# Threshold nitrogen pressure for turning a silicide into a nitride

## The claim and its conventions

**Lecturer:** A metal silicide MSi$_x$ lies in nitrogen gas at temperature $T$, next to free silicon. The conversion is

$$\mathrm{MSi}_x+\tfrac12\,\mathrm{N_2}\;\rightarrow\;\mathrm{MN}+x\,\mathrm{Si}.$$

The claim is that it is driven forward when the nitrogen pressure $p$ exceeds

$$p_{th}=p^\circ\exp\!\left\{\frac{2\,[G_f(\mathrm{MN})-G_f(\mathrm{MSi}_x)]}{RT}\right\}.$$

Here $p^\circ$ = 100 kPa is the standard pressure. $G_f$ is the standard Gibbs energy of formation at the temperature $T$ itself, per mole of M, from solid M, solid Si and N$_2$ gas at $p^\circ$. I write $\Delta=G_f(\mathrm{MN})-G_f(\mathrm{MSi}_x)$.

**Student:** Silicon appears $x$ times in the reaction, yet $x$ is missing from the exponent.

**Lecturer:** The formation energy of MSi$_x$ already refers to one M and $x$ Si. The silicon released joins free silicon, which is the reference state of silicon, so its own formation energy is zero. The same holds for N$_2$ at $p^\circ$. Hence $\Delta$ is the standard Gibbs energy of the whole reaction as written.

**Student:** And which phases may appear?

**Lecturer:** MSi$_x$, MN, elemental silicon and N$_2$. The metal forms no other silicide or nitride, and for now silicon forms no nitride. The solids are pure, with fixed compositions. The gas is ideal, and the volumes of the solids are set to zero beside that of the gas. I will prove the claim twice, first with chemical potentials and then with a cycle of work that uses none.

## First derivation: the slope of the Gibbs energy

**Lecturer:** Put $n_M$ moles of MSi$_x$, $m_0$ moles of free silicon and $n_0$ moles of N$_2$ under a piston that holds the pressure at $p$. A heat bath holds the temperature at $T$. Let $\xi$ be the number of moles of M that have been converted, and let $n_0$ exceed $n_M/2$, so that the gas does not run out. At constant $T$ and $p$, with no work except that of the piston, a spontaneous change lowers the Gibbs energy $G$.

**Student:** Then we need $G$ as a function of $\xi$.

**Lecturer:** Count the moles of each substance:

$$G(\xi)=(n_M-\xi)\,\mu_{\mathrm{MSi}_x}+\xi\,\mu_{\mathrm{MN}}+(m_0+x\xi)\,\mu_{\mathrm{Si}}+\left(n_0-\tfrac{\xi}{2}\right)\mu_{\mathrm{N_2}}.$$

For a pure substance, $(\partial\mu/\partial p)_T$ equals the molar volume. For the solids this is zero by premise, so their potentials keep their standard values. For the ideal gas it is $RT/p$, and integration from $p^\circ$ gives

$$\mu_{\mathrm{N_2}}(p)=\mu^\circ_{\mathrm{N_2}}+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'=\mu^\circ_{\mathrm{N_2}}+RT\ln\frac{p}{p^\circ}.$$

The definitions of the formation energies give the two compounds:

$$\mu_{\mathrm{MSi}_x}=\mu^\circ_{\mathrm{M}}+x\mu^\circ_{\mathrm{Si}}+G_f(\mathrm{MSi}_x),$$

$$\mu_{\mathrm{MN}}=\mu^\circ_{\mathrm{M}}+\tfrac12\mu^\circ_{\mathrm{N_2}}+G_f(\mathrm{MN}).$$

**Student:** Differentiating, I get

$$\frac{dG}{d\xi}=-\mu_{\mathrm{MSi}_x}+\mu_{\mathrm{MN}}+x\mu_{\mathrm{Si}}-\tfrac12\mu_{\mathrm{N_2}}.$$

**Lecturer:** Insert the potentials. The terms in $\mu^\circ_{\mathrm{M}}$, $\mu^\circ_{\mathrm{Si}}$ and $\mu^\circ_{\mathrm{N_2}}$ cancel, which leaves

$$\frac{dG}{d\xi}=\Delta-\frac{RT}{2}\ln\frac{p}{p^\circ}.$$

The forward reaction lowers $G$ when this slope is negative:

$$\ln\frac{p}{p^\circ}>\frac{2\Delta}{RT}.$$

Taking the exponential of both sides gives $p>p_{th}$.

**Student:** I object to the all-or-nothing verdict. An equilibrium constant should give me a mixture, with some silicide left over.

**Lecturer:** Look at what the slope depends on. It contains $T$ and $p$, both held fixed, and it does not contain $\xi$. So $G(\xi)$ is a straight line, and its minimum lies at an end of the range unless the slope vanishes. Above $p_{th}$ the minimum is at $\xi=n_M$, where all the silicide is converted. Below $p_{th}$ it is at $\xi=0$. At $p_{th}$ the line is flat, and every proportion of the solids is in equilibrium.

**Student:** What if I lock the piston, so that the gas has a fixed volume $V$?

**Lecturer:** Then the reaction changes its own pressure. Start at $p_i>p_{th}$. Each mole of M converted removes half a mole of N$_2$, so the pressure falls by $\tfrac12RT\xi/V$. If enough silicide is present, the reaction stops when the pressure reaches $p_{th}$, after converting

$$\xi_{stop}=\frac{2(p_i-p_{th})V}{RT}.$$

If $n_M$ is smaller than this amount, the silicide is used up first. The leftover silicide you expected belongs to the locked vessel, and the threshold is the same.

**Student:** And the factor of two in the exponent?

**Lecturer:** It comes from the half mole of N$_2$ per mole of M. The gas term is $\tfrac12RT\ln(p/p^\circ)$, and solving for the logarithm doubles $\Delta$.

## Second derivation: a cycle of work

**Student:** That proof leans on chemical potentials throughout. Can you reach the threshold without them?

**Lecturer:** Yes, with Kelvin's statement of the second law: a cycle that exchanges heat with a single bath at $T$ cannot deliver net work. If the cycle is reversible, the same holds for the cycle run backwards. The net work of a reversible isothermal cycle is therefore zero.

**Student:** You still need the formation energies, and those are Gibbs energies.

**Lecturer:** I use them as amounts of work. $G_f$ is the work, apart from the work of pistons, that must be supplied to form the compound reversibly from its elements at $T$ and $p^\circ$. A negative $G_f$ means that work is delivered. Suppose that at some pressure $p_c$ the silicide, the nitride, silicon and the gas coexist, so that the reaction can be led either way reversibly. The cycle will fix $p_c$.

Start with one mole of MSi$_x$ and half a mole of N$_2$ at $p^\circ$. I count the work supplied to the substances.

1. Split the silicide reversibly into M and $x$ Si. This takes the work $-G_f(\mathrm{MSi}_x)$. The solids have no volume, so no piston work is done.
2. Form the nitride from M and the gas at $p^\circ$. This takes the work $G_f(\mathrm{MN})$. The piston also pushes in the gas volume $RT/(2p^\circ)$ at pressure $p^\circ$, which supplies $RT/2$.
3. Change the pressure on the solids to $p_c$, which costs no work because they have no volume. Then lead the reaction backwards at $p_c$. The released gas fills the volume $RT/(2p_c)$ at pressure $p_c$, so the work supplied is $-RT/2$.
4. Bring the gas from $p_c$ to $p^\circ$ isothermally and reversibly. The work supplied is

$$-\frac{RT}{2}\int_{RT/(2p_c)}^{RT/(2p^\circ)}\frac{dV}{V}=\frac{RT}{2}\ln\frac{p^\circ}{p_c}.$$

**Student:** We are back at one mole of silicide and half a mole of gas at $p^\circ$, so the sum must vanish.

**Lecturer:** The two piston terms $\pm RT/2$ cancel, and the rest is

$$-G_f(\mathrm{MSi}_x)+G_f(\mathrm{MN})+\frac{RT}{2}\ln\frac{p^\circ}{p_c}=0.$$

Hence

$$\ln\frac{p_c}{p^\circ}=\frac{2\Delta}{RT},$$

and $p_c$ is the $p_{th}$ of the claim.

**Student:** That gives a coexistence pressure. It does not say which side of it belongs to the nitride.

**Lecturer:** A second cycle settles that. Suppose the forward reaction runs unaided at some pressure $p$. The piston supplies $RT/2$ while the gas is absorbed. Now lead the reaction back at $p_c$, which supplies $-RT/2$, and bring the released gas from $p_c$ to $p$, which supplies $\tfrac12RT\ln(p/p_c)$. The cycle is closed, and the net work supplied is

$$W=\frac{RT}{2}\ln\frac{p}{p_c}.$$

Kelvin's statement requires $W\ge0$, so the unaided forward reaction requires $p\ge p_c$.

**Student:** And if the backward reaction runs unaided at $p$?

**Lecturer:** Then the piston work is $-RT/2$ at $p$. Bringing the gas from $p$ to $p_c$ supplies $\tfrac12RT\ln(p_c/p)$, and absorbing it reversibly at $p_c$ supplies $RT/2$. The sum is $\tfrac12RT\ln(p_c/p)$, which must not be negative, so $p\le p_c$. Above $p_c$ the second law permits the forward reaction and forbids the backward one. If the reaction is not blocked, the silicide converts.

## A disilicide at the anneal temperature

**Student:** Give me numbers for VSi$_2$ annealed in nitrogen at 1000 K.

**Lecturer:** I take a model disilicide MSi$_2$ with the same stoichiometry, $x$ = 2, and assumed formation energies at that temperature: $G_f(\mathrm{MN})$ = −135 kJ/mol and $G_f(\mathrm{MSi_2})$ = −115 kJ/mol. The results belong to this model and are not data for vanadium. The difference is $\Delta$ = −20 kJ/mol, so

$$\frac{p_{th}}{p^\circ}=\exp\!\left(\frac{2\Delta}{RT}\right)$$

is 0.00814, and the threshold is 814 Pa.

**Student:** Test it on both sides.

**Lecturer:** The slope from the first derivation gives:

| N$_2$ pressure (kPa) | $dG/d\xi$ (kJ/mol) | Driven direction |
|---|---|---|
| 100 | −20 | silicide to nitride |
| 0.1 | 8.72 | nitride to silicide |

**Student:** Both formation energies are negative. Why is the silicide not safe at the higher pressure?

**Lecturer:** A negative $G_f(\mathrm{MSi_2})$ protects the silicide against splitting into its elements. Against nitrogen, the difference $\Delta$ counts. A more stable nitride lowers $\Delta$ and the threshold, while a more stable silicide raises both.

**Student:** Then an error in $\Delta$ goes straight into an exponential.

**Lecturer:** An error $\delta$ multiplies $p_{th}$ by $\exp(2\delta/RT)$. For an assumed $\delta$ of 5 kJ/mol at this temperature, the factor is 3.33.

## What each route assumes

**Student:** Before I accept two proofs, separate what they share from what they do not.

**Lecturer:** Both assume an ideal gas, pure solids of fixed composition and zero volume, the stated list of phases, and no energy of interfaces or strain. Both take formation energies at the temperature of the anneal. Both find the direction of the drive, and conversion follows if no barrier blocks it.

The first route assumes that $G$ falls in a spontaneous change at constant $T$ and $p$, and that $G$ is the sum of moles times chemical potentials. It obtains the coexistence pressure from the zero of the slope.

The second route assumes Kelvin's statement, reads $G_f$ as reversible work, and supposes that a pressure of reversible coexistence exists. It needs no chemical potential.

**Student:** What does the free silicon do for you? Suppose it is missing.

**Lecturer:** Then silicon may have an activity $a$ below 1, defined by $\mu_{\mathrm{Si}}=\mu^\circ_{\mathrm{Si}}+RT\ln a$. If a surrounding phase holds $a$ fixed, the $x$ moles of released silicon add $xRT\ln a$ to the slope. Setting the slope to zero gives

$$p_{th}(a)=p_{th}\,a^{2x}.$$

With free silicon $a=1$, and the claim returns. With $a<1$ the threshold is lower.

**Student:** Nitrogen can attack the silicon as well. You excluded that by decree.

**Lecturer:** Lift the decree and admit Si$_3$N$_4$ as a pure solid, with $G_f(\mathrm{Si_3N_4})$ per mole of Si$_3$N$_4$. The reaction of three moles of free silicon with two moles of N$_2$ to one mole of Si$_3$N$_4$ is balanced at

$$p_{\mathrm{Si}}=p^\circ\exp\!\left\{\frac{G_f(\mathrm{Si_3N_4})}{2RT}\right\}.$$

At a pressure $p$ above this, equilibrium with Si$_3$N$_4$ requires $3\ln a+2\ln(p/p^\circ)=2\ln(p_{\mathrm{Si}}/p^\circ)$, so $a=(p_{\mathrm{Si}}/p)^{2/3}$, which is below 1. Free silicon is then no longer stable.

**Student:** So the silicide meets a different threshold, because $a$ now depends on $p$.

**Lecturer:** Call it $p^*$ and put this activity into $p^*=p_{th}\,a^{2x}$. Taking logarithms and collecting $\ln p^*$ gives

$$\ln\frac{p^*}{p^\circ}=\frac{3\ln(p_{th}/p^\circ)+4x\ln(p_{\mathrm{Si}}/p^\circ)}{3+4x}.$$

This is a weighted mean of the two logarithms. When $p_{\mathrm{Si}}<p_{th}$, it follows that $p_{\mathrm{Si}}<p^*<p_{th}$. The products at $p^*$ are MN and Si$_3$N$_4$.

**Student:** Which case is our model?

**Lecturer:** Give its silicon nitride an assumed $G_f(\mathrm{Si_3N_4})$ of −400 kJ/mol at 1000 K. Then $p_{\mathrm{Si}}$ is 3.57 × 10⁻⁶ Pa and $p^*$ is 6.80 × 10⁻⁴ Pa, against 814 Pa for $p_{th}$. In this model, the claimed threshold therefore describes a constrained equilibrium: free silicon must remain present because its own nitridation is blocked. If that reaction is free to run, $p^*$ replaces $p_{th}$.

The plot below shows the slope $dG/d\xi$ for this model at 1000 K against the nitrogen pressure, once with free silicon kept at $a=1$ and once with $a$ set by Si$_3$N$_4$ above $p_{\mathrm{Si}}$. The two curves coincide up to $p_{\mathrm{Si}}$ and then separate, the first reaching zero at $p_{th}$ and the second already at $p^*$. Between $p^*$ and $p_{th}$, the silicide is driven to the nitride only if the silicon can be nitrided too.

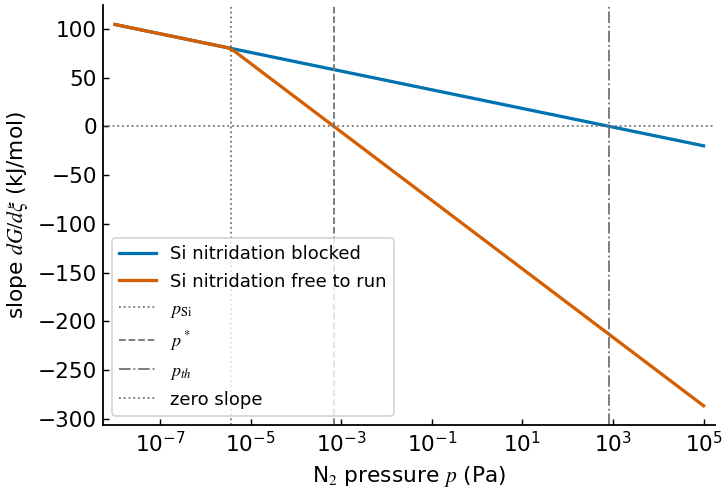

